# Voltage-dependent photocurrent collection in a p-i-n cell

## Problem

A model p-i-n cell of the CsPbBr$_3$ kind has an intrinsic layer of thickness $d=$ 500 nm. Light generates electron-hole pairs uniformly at the rate $G=$ 10²¹ cm$^{-3}$ s$^{-1}$. The voltage is scanned so fast that the mobile ions stay frozen.

1. Derive the photocurrent density $J_{\rm ph}(V)$, first when one carrier controls recombination throughout the layer (Hecht), then when each carrier controls it in its own region (Crandall).
2. Find the lost fraction of the photocurrent for collection lengths much larger than $d$, and show that the loss acts as a shunt whose conductance is proportional to the light intensity.
3. Evaluate the two-carrier result at $V=0$ and at $V=$ 1.0 V.

The model parameters for part 3 are assumed: built-in voltage $V_{\rm bi}=$ 1.4 V, mobilities $\mu_n=$ 1.0 and $\mu_p=$ 0.5 cm$^2$ V$^{-1}$ s$^{-1}$, lifetimes $\tau_n=$ 10 ns and $\tau_p=$ 10 ns, and relative permittivity $\varepsilon_r=$ 20.

## Premises and conventions

The hole-collecting contact lies at $x=0$ and the electron-collecting contact at $x=d$. The elementary charge is $q>0$, and forward voltage is positive, with $V<V_{\rm bi}$.

- **Ions.** Before the scan, the mobile ions neutralise their fixed counter-charge at every point. They keep this distribution during the scan.
- **Space charge.** The charge of the photogenerated carriers is neglected in Poisson's equation. Part 3 tests this premise.
- **Transport.** Carriers move by drift alone, with constant mobilities. The scan is slow enough for them to be in steady state at each voltage. The capacitive charging current is not counted in $J_{\rm ph}$.
- **Contacts.** No electrons enter the layer at $x=0$ and no holes enter at $x=d$. The whole voltage $V_{\rm bi}-V$ drops across the layer.
- **Superposition.** The total current density is $J(V)=J_{\rm dark}(V)-J_{\rm ph}(V)$, where $J_{\rm dark}$ does not depend on $G$.
- **Intensity.** $G$ is proportional to the light intensity, while the mobilities and lifetimes are independent of it.

## Solution to part 1

### Step 1: the field

With zero net charge density, Poisson's equation makes the field uniform. Its magnitude follows from the voltage across the layer:

$$E=\frac{V_{\rm bi}-V}{d}.$$

The field points towards $x=0$. Electrons therefore drift towards $x=d$ and holes towards $x=0$.

### Step 2: continuity

Let $F_n=\mu_n nE$ be the electron flux towards $x=d$, and $F_p=\mu_p pE$ the hole flux towards $x=0$. Both are non-negative. With recombination rate $U$, steady-state continuity gives

$$\frac{dF_n}{dx}=G-U,\qquad -\frac{dF_p}{dx}=G-U,$$

with $F_n(0)=0$ and $F_p(d)=0$. Adding the flux derivatives gives $d(F_n+F_p)/dx=0$. Hence the photocurrent density is the same at every $x$:

$$J_{\rm ph}=q(F_n+F_p).$$

Define the drift lengths $l_n=\mu_n\tau_nE$ and $l_p=\mu_p\tau_pE$. Then $n/\tau_n=F_n/l_n$ and $p/\tau_p=F_p/l_p$.

### Step 3: one controlling carrier

Let electrons control recombination throughout the layer, so that $U=n/\tau_n=F_n/l_n$. Continuity becomes

$$\frac{dF_n}{dx}+\frac{F_n}{l_n}=G.$$

Multiplication by $e^{x/l_n}$ turns the left side into a total derivative:

$$\frac{d}{dx}\left(F_ne^{x/l_n}\right)=Ge^{x/l_n}.$$

Integration from $0$, where $F_n=0$, gives

$$F_n(x)=Gl_n\left(1-e^{-x/l_n}\right).$$

At $x=d$ the hole flux vanishes, so the electron flux carries the whole current:

$$J_{\rm ph}=qGl_n\left(1-e^{-d/l_n}\right).$$

The same result follows from survival probabilities. An electron generated at distance $s$ from its contact arrives with probability $e^{-s/l_n}$, and $\int_0^d Ge^{-s/l_n}\,ds$ equals $F_n(d)$. If holes control recombination instead, $l_p$ replaces $l_n$.

### Step 4: Crandall's recombination rule

For one deep recombination level, with the thermal-equilibrium terms dropped, the Shockley-Read-Hall rate is

$$U_{\rm SRH}=\frac{np}{\tau_np+\tau_pn}=\frac{1}{\tau_n/n+\tau_p/p}.$$

Crandall's regional model keeps the larger of the two terms in the last denominator:

$$U=\min\left(\frac{n}{\tau_n},\frac{p}{\tau_p}\right)=\min\left(\frac{F_n}{l_n},\frac{F_p}{l_p}\right).$$

This rule is the premise for the rest of the solution.

### Step 5: the two regions

At $x=0$ the electron flux is zero. The hole flux there is positive: if it were zero, $U$ would vanish and continuity would drive $F_p$ negative. The electron term is thus the smaller one near $x=0$, and Step 3 applies:

$$\frac{F_n}{l_n}=G\left(1-e^{-x/l_n}\right)<G.$$

So $U<G$, which means that $F_n$ rises and $F_p$ falls with $x$. Since $F_p(d)=0$, the two terms must become equal at some point $x_c$ inside the layer.

Beyond $x_c$ the hole term is the smaller one. It starts below $G$ and falls, so $U<G$ continues to hold and the terms do not cross again. In this region

$$-\frac{dF_p}{dx}=G-\frac{F_p}{l_p}.$$

With $s=d-x$ this is the equation of Step 3 for holes, starting from zero flux at $s=0$. Its solution is

$$F_p(x)=Gl_p\left(1-e^{-(d-x)/l_p}\right),\qquad x\ge x_c.$$

### Step 6: matching

At $x_c$ the two recombination terms are equal:

$$1-e^{-x_c/l_n}=1-e^{-(d-x_c)/l_p}.$$

The exponents must therefore agree:

$$\frac{x_c}{l_n}=\frac{d-x_c}{l_p}=\frac{d}{l_n+l_p}.$$

The last equality follows by adding the numerators and the denominators of the two equal fractions. Inserting this common value into both fluxes at $x_c$ gives

$$F_n(x_c)+F_p(x_c)=G(l_n+l_p)\left[1-e^{-d/(l_n+l_p)}\right].$$

Both cases thus have the form

$$\boxed{J_{\rm ph}(V)=qGl_c\left(1-e^{-d/l_c}\right),\qquad l_c=M\,\frac{V_{\rm bi}-V}{d}}$$

with

- $M=\mu\tau$ of the controlling carrier in the Hecht case;
- $M=\mu_n\tau_n+\mu_p\tau_p$ in Crandall's model.

The cases are consistent. For $l_p/l_n\to0$ the crossing point $x_c=d\,l_n/(l_n+l_p)$ moves to $d$, electrons control the whole layer, and $l_c\to l_n$.

## Solution to part 2

### Step 7: the lost fraction

Complete collection would give $J_0=qGd$. With

$$u=\frac{d}{l_c}=\frac{d^2}{M(V_{\rm bi}-V)},$$

the collected fraction is

$$\eta=\frac{J_{\rm ph}}{J_0}=\frac{1-e^{-u}}{u}=\frac1u\int_0^u e^{-t}\,dt.$$

For $t\ge0$ the exponential satisfies $1-t\le e^{-t}\le1-t+t^2/2$. Integrating these bounds and dividing by $u$ gives

$$\frac u2-\frac{u^2}{6}\le1-\eta\le\frac u2.$$

For $l_c\gg d$, that is $u\ll1$, the lost fraction is therefore

$$\boxed{1-\eta\simeq\frac{d^2}{2M(V_{\rm bi}-V)}}$$

The bounds also show that this estimate is never too small, and that its excess is at most a fraction $u/3$ of the estimate.

### Step 8: the apparent shunt

An ohmic shunt adds a positive constant to $dJ/dV$. The photocurrent adds

$$g_{\rm ph}=-\frac{dJ_{\rm ph}}{dV}=-J_0\frac{d\eta}{du}\frac{du}{dV}.$$

The two derivatives are

$$\frac{d\eta}{du}=-\frac{1-(1+u)e^{-u}}{u^2},\qquad \frac{du}{dV}=\frac{u}{V_{\rm bi}-V}.$$

Hence

$$g_{\rm ph}=\frac{J_0}{V_{\rm bi}-V}\,\frac{1-(1+u)e^{-u}}{u}.$$

The numerator $1-(1+u)e^{-u}$ equals $\int_0^u te^{-t}\,dt$, which is positive and tends to $u^2/2$ for small $u$. So for $l_c\gg d$

$$\boxed{g_{\rm ph}\simeq\frac{qGd^3}{2M(V_{\rm bi}-V)^2},\qquad r_{\rm ph}=\frac1{g_{\rm ph}}\simeq\frac{2M(V_{\rm bi}-V)^2}{qGd^3}}$$

The slope has the sign of a shunt conductance and is proportional to $G$, hence to the light intensity. The apparent shunt resistance $r_{\rm ph}$ is inversely proportional to the intensity. Two features distinguish it from an ohmic shunt of fixed resistance: it disappears in the dark, and its conductance grows as $V$ approaches $V_{\rm bi}$.

## Solution to part 3

The sum of the mobility-lifetime products is $M=$ 1.50 × 10⁻⁸ cm$^2$ V$^{-1}$. Complete collection would give $J_0=$ 8.01 mA cm$^{-2}$. The formulas of Steps 6 to 8 then yield:

| Quantity | $V=0$ | $V=$ 1.0 V |
|---|---:|---:|
| $l_c$ (nm) | 4200 | 1200 |
| $u=d/l_c$ | 0.119 | 0.417 |
| $J_{\rm ph}$ (mA cm$^{-2}$) | 7.55 | 6.55 |
| lost fraction, full formula (%) | 5.72 | 18.2 |
| lost fraction, estimate $u/2$ (%) | 5.95 | 20.8 |
| $r_{\rm ph}$, full formula ($\Omega$ cm$^2$) | 3180 | 315 |
| $r_{\rm ph}$, small-$u$ formula ($\Omega$ cm$^2$) | 2940 | 240 |

**Test of the space-charge premise.** Each carrier flux is at most $Gd$, so neither density exceeds $Gd/(\mu_{\min}E)$, where $\mu_{\min}$ is the smaller mobility. The net carrier charge density is then at most $qGd/(\mu_{\min}E)$ in magnitude. By Poisson's equation, the field varies across the layer by at most

$$\frac{\Delta E}{E}\le\frac{qGd^2}{\varepsilon_r\varepsilon_0\mu_{\min}E^2}.$$

At $V=$ 1.0 V this bound is 0.71 %. At $V=0$ it is smaller, because $E$ is larger. The uniform field is thus consistent with the calculated carrier fluxes at both voltages.

**Answer.** Between $V=0$ and $V=$ 1.0 V, the photocurrent density of the model cell falls from 7.55 to 6.55 mA cm$^{-2}$. At $V=0$ its slope imitates a shunt of 3180 $\Omega$ cm$^2$; doubling the light intensity halves this value to 1590 $\Omega$ cm$^2$.

How does the photocurrent fall as the voltage rises, and how far can the small-$u$ estimate be trusted? The plot shows $J_{\rm ph}(V)$ from Crandall's model and the estimate $J_0(1-u/2)$, with $d=$ 500 nm, $G=$ 10²¹ cm$^{-3}$ s$^{-1}$, $V_{\rm bi}=$ 1.4 V and $M=$ 1.50 × 10⁻⁸ cm$^2$ V$^{-1}$ held fixed. The two curves lie close together at low voltage, but towards $V_{\rm bi}$ both fall ever more steeply below $J_0$ and the estimate increasingly exaggerates the loss.

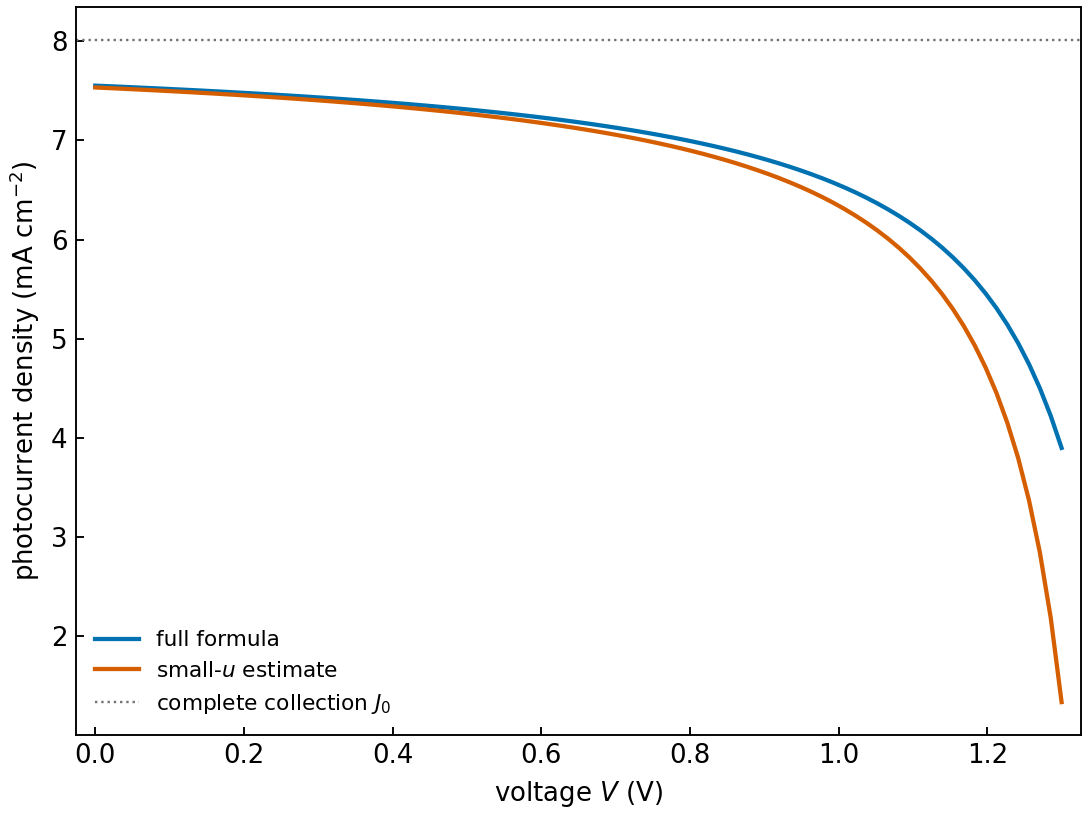

